# Error amplification by a temporary common threshold shift

## Result

Two neighbouring states of a memory cell are equally likely. Their threshold voltages are Gaussian with the same standard deviation $s>0$, and their means lie at a distance $d>0$ below and above the read level. A temporary shift adds the same voltage $u$ to both means, with $u>0$ for an upward shift. An error is a threshold voltage on the wrong side of the read level. With

$$Q(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-t^2/2}\,dt ,$$

the error rate is

$$E(u)=\frac12\left[Q\!\left(\frac{d-u}{s}\right)+Q\!\left(\frac{d+u}{s}\right)\right].$$

The amplification $A=E(u)/E(0)$ has the estimate

$$G=e^{-u^2/(2s^2)}\cosh\frac{du}{s^2},$$

and for $|u|<d$ the two are related by

$$\frac{1}{1+|u|/d}\;\le\;\frac{A}{G}\;\le\;\frac{1}{1-|u|/d}.$$

Hence $A/G\to1$ as $|u|/d\to0$, with no separate condition on $d/s$.

The step from the two bounds to the limit $A/G\to1$ is plotted against $|u|/d$, with the ratio from the full error rate for $d/s$ fixed at 1, 3 and 9. All three curves stay between the bounds and meet at 1 as the relative shift vanishes. Away from that limit, the curves with larger $d/s$ lie closer to the upper bound.

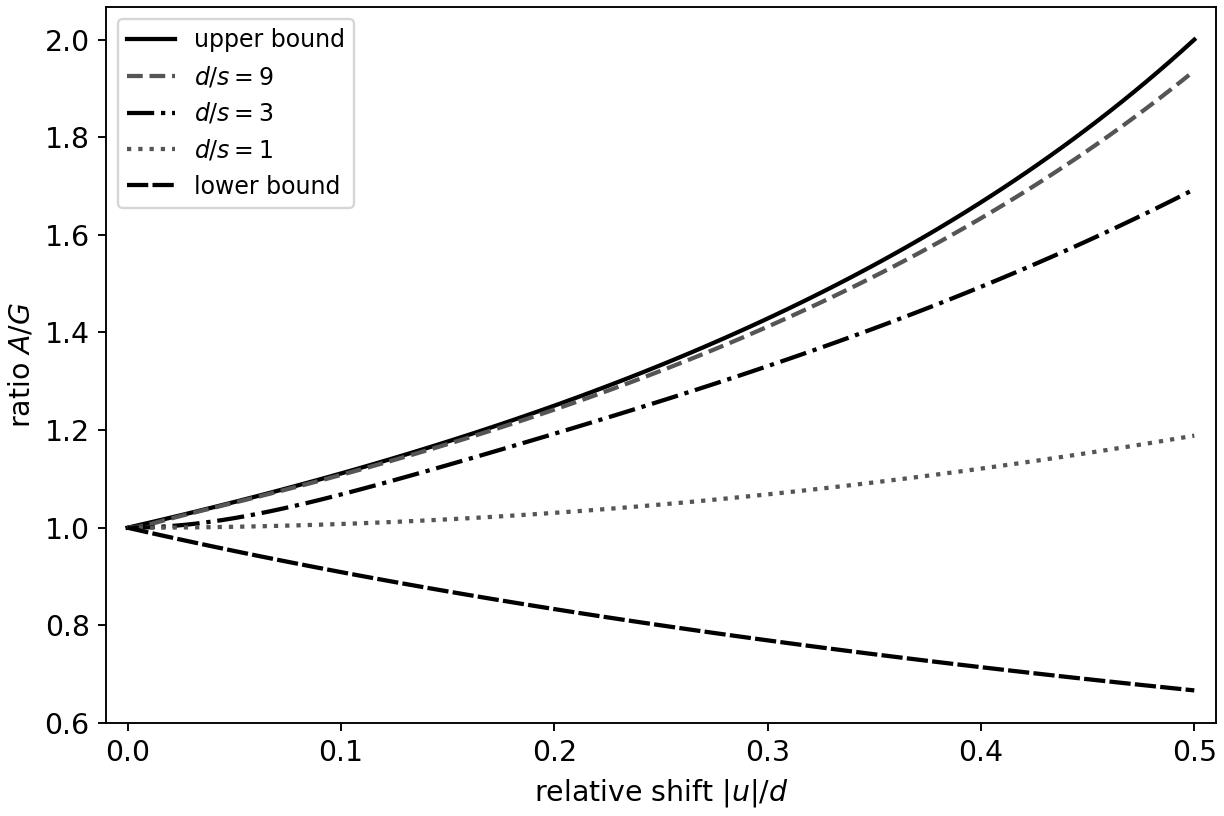

For $u>0$ the estimate can be written as

$$G=\tfrac12 e^{K}\left(1+e^{-2g}\right),\qquad K=\frac{u(2d-u)}{2s^2},\qquad g=\frac{du}{s^2}.$$

## Question of response

A four-bit cell has 16 states and 15 read levels. The model treats one read level and its two neighbouring states. At the first read both means are shifted upward by $u=$ 50 mV; at a later read the shift has decayed to zero. The assumed half-spacing is $d=$ 200 mV and the assumed standard deviation is $s=$ 60 mV.

How do the amplification and the error rate at the first read respond if one condition is changed?

1. The shift has the opposite sign.
2. The read level is raised by $r=$ 25 mV for the first read.
3. The half-spacing is $d'=$ 220 mV.
4. The standard deviation is $s'=$ 70 mV.

In changes 3 and 4, the reference $E(0)$ is that of the changed cell. In change 2 it is that of the unshifted cell with the original read level.

## Prediction by reasoning

In the starting case $K=$ 2.43. A change $\Delta K$ multiplies the factor $e^K$ in $G$ by $e^{\Delta K}$. The remaining factor $1+e^{-2g}$ lies between 1 and 1.062 in all cases considered, a range too narrow to reverse any of the signs found below for $G$.

**Opposite sign.** Exchanging $u$ and $-u$ exchanges the two terms of $E(u)$. The amplification and the error rate stay the same. The errors move from the lower state to the upper one.

**Raised read level.** The distances to the read level become $d-u+r$ and $d+u-r$, so $u$ is replaced by $u-r$. Both the amplification and the error rate fall. The exponent changes by

$$\Delta K=-\frac{r(d-u)+r^2/2}{s^2},$$

which is −1.13; the predicted factor is 0.324.

**Larger half-spacing.** Both arguments of $Q$ grow, so the error rate falls. The amplification nevertheless rises, because

$$\Delta K=\frac{u(d'-d)}{s^2}$$

is positive. Its value is 0.278, and the predicted factor is 1.32. The unshifted error rate therefore falls by a larger factor than the shifted one.

**Larger standard deviation.** For $|u|<d$ both arguments of $Q$ shrink, so the error rate rises. The amplification falls, because

$$\Delta K=-K\left(1-\frac{s^2}{s'^2}\right)$$

is negative. Its value is −0.645, and the predicted factor is 0.525.

## Prediction by calculation

In the starting case the estimate is $G=$ 5.70. The bounds place $A$ between 4.56 and 7.61. Evaluation of $Q$ gives $A=$ 7.25: the error rate rises from 4.29 × 10⁻⁴ at the later read to 0.00311 at the first read.

In the table, a prime marks the value after the change. The last three columns follow from the full error rate, without the estimate.

| Condition | $e^{\Delta K}$ | $G'/G$ | $A'/A$ | $A'$ | $E'$ at first read |
|---|---|---|---|---|---|
| Starting case | 1 | 1 | 1 | 7.25 | 0.00311 |
| Opposite sign | 1 | 1 | 1 | 7.25 | 0.00311 |
| Raised read level | 0.324 | 0.342 | 0.298 | 2.16 | 9.29 × 10⁻⁴ |
| Larger half-spacing | 1.32 | 1.32 | 1.29 | 9.39 | 0.00115 |
| Larger standard deviation | 0.525 | 0.532 | 0.524 | 3.80 | 0.00812 |

For the opposite sign, $K$ is evaluated with $|u|$. The full error rates confirm every predicted sign. Changes 3 and 4 also show that amplification does not rank cells by error rate: the cell with the larger half-spacing has the larger amplification and the smaller error rate.

Change 2 has a further consequence. If the read level stays raised after the shift has decayed, the later read has an effective shift $-r$. Since $r=u/2$ here, both reads have effective shifts of equal size and therefore equal error rates. Because $E$ grows with the size of the shift, this choice of a fixed $r$ makes the larger of the two error rates as small as possible.

## Proof

**Error rate.** Measure voltages from the read level. The lower state has mean $-d+u$ and fails above zero, with probability $Q((d-u)/s)$. The upper state has mean $d+u$ and fails below zero, with probability $Q((d+u)/s)$. Equal weights give $E(u)$.

**Growth with the shift.** Let $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$. Since $Q'=-\varphi$,

$$\frac{dE}{du}=\frac{1}{2s}\left[\varphi\!\left(\frac{d-u}{s}\right)-\varphi\!\left(\frac{d+u}{s}\right)\right].$$

For $u>0$ this is positive, since $|d-u|<d+u$. As $E$ is even in $u$, it grows with $|u|$.

**Separation of the exponential.** For $z>0$ define $M(z)=Q(z)/\varphi(z)$. Shifting the integration variable by $z$, and then setting $v=zt$, gives

$$M(z)=\int_0^\infty e^{-zt-t^2/2}\,dt,\qquad zM(z)=\int_0^\infty e^{-v-v^2/(2z^2)}\,dv .$$

The first integrand decreases with $z$ and the second increases with $z$. Thus $M(z)$ decreases and $zM(z)$ increases.

Take $0\le u<d$ and set

$$\rho_\mp=\frac{M((d\mp u)/s)}{M(d/s)} .$$

The two monotonic properties give

$$1\le\rho_-\le\frac{d}{d-u},\qquad \frac{d}{d+u}\le\rho_+\le1 .$$

Expanding the squares in $\varphi$ gives

$$\frac{\varphi((d\mp u)/s)}{\varphi(d/s)}=e^{-u^2/(2s^2)}\,e^{\pm du/s^2}.$$

Because $E(0)=Q(d/s)$, it follows that

$$A=\frac12e^{-u^2/(2s^2)}\left[\rho_-e^{du/s^2}+\rho_+e^{-du/s^2}\right].$$

Both $\rho_-$ and $\rho_+$ lie between $d/(d+u)$ and $d/(d-u)$. Replacing both by either bound turns the bracket into that bound times $2\cosh(du/s^2)$, which proves the stated bounds for $u\ge0$. Evenness of $A$ and $G$ extends them to negative $u$. Writing the hyperbolic cosine as two exponentials and taking out the larger one gives the form with $K$ and $g$. ∎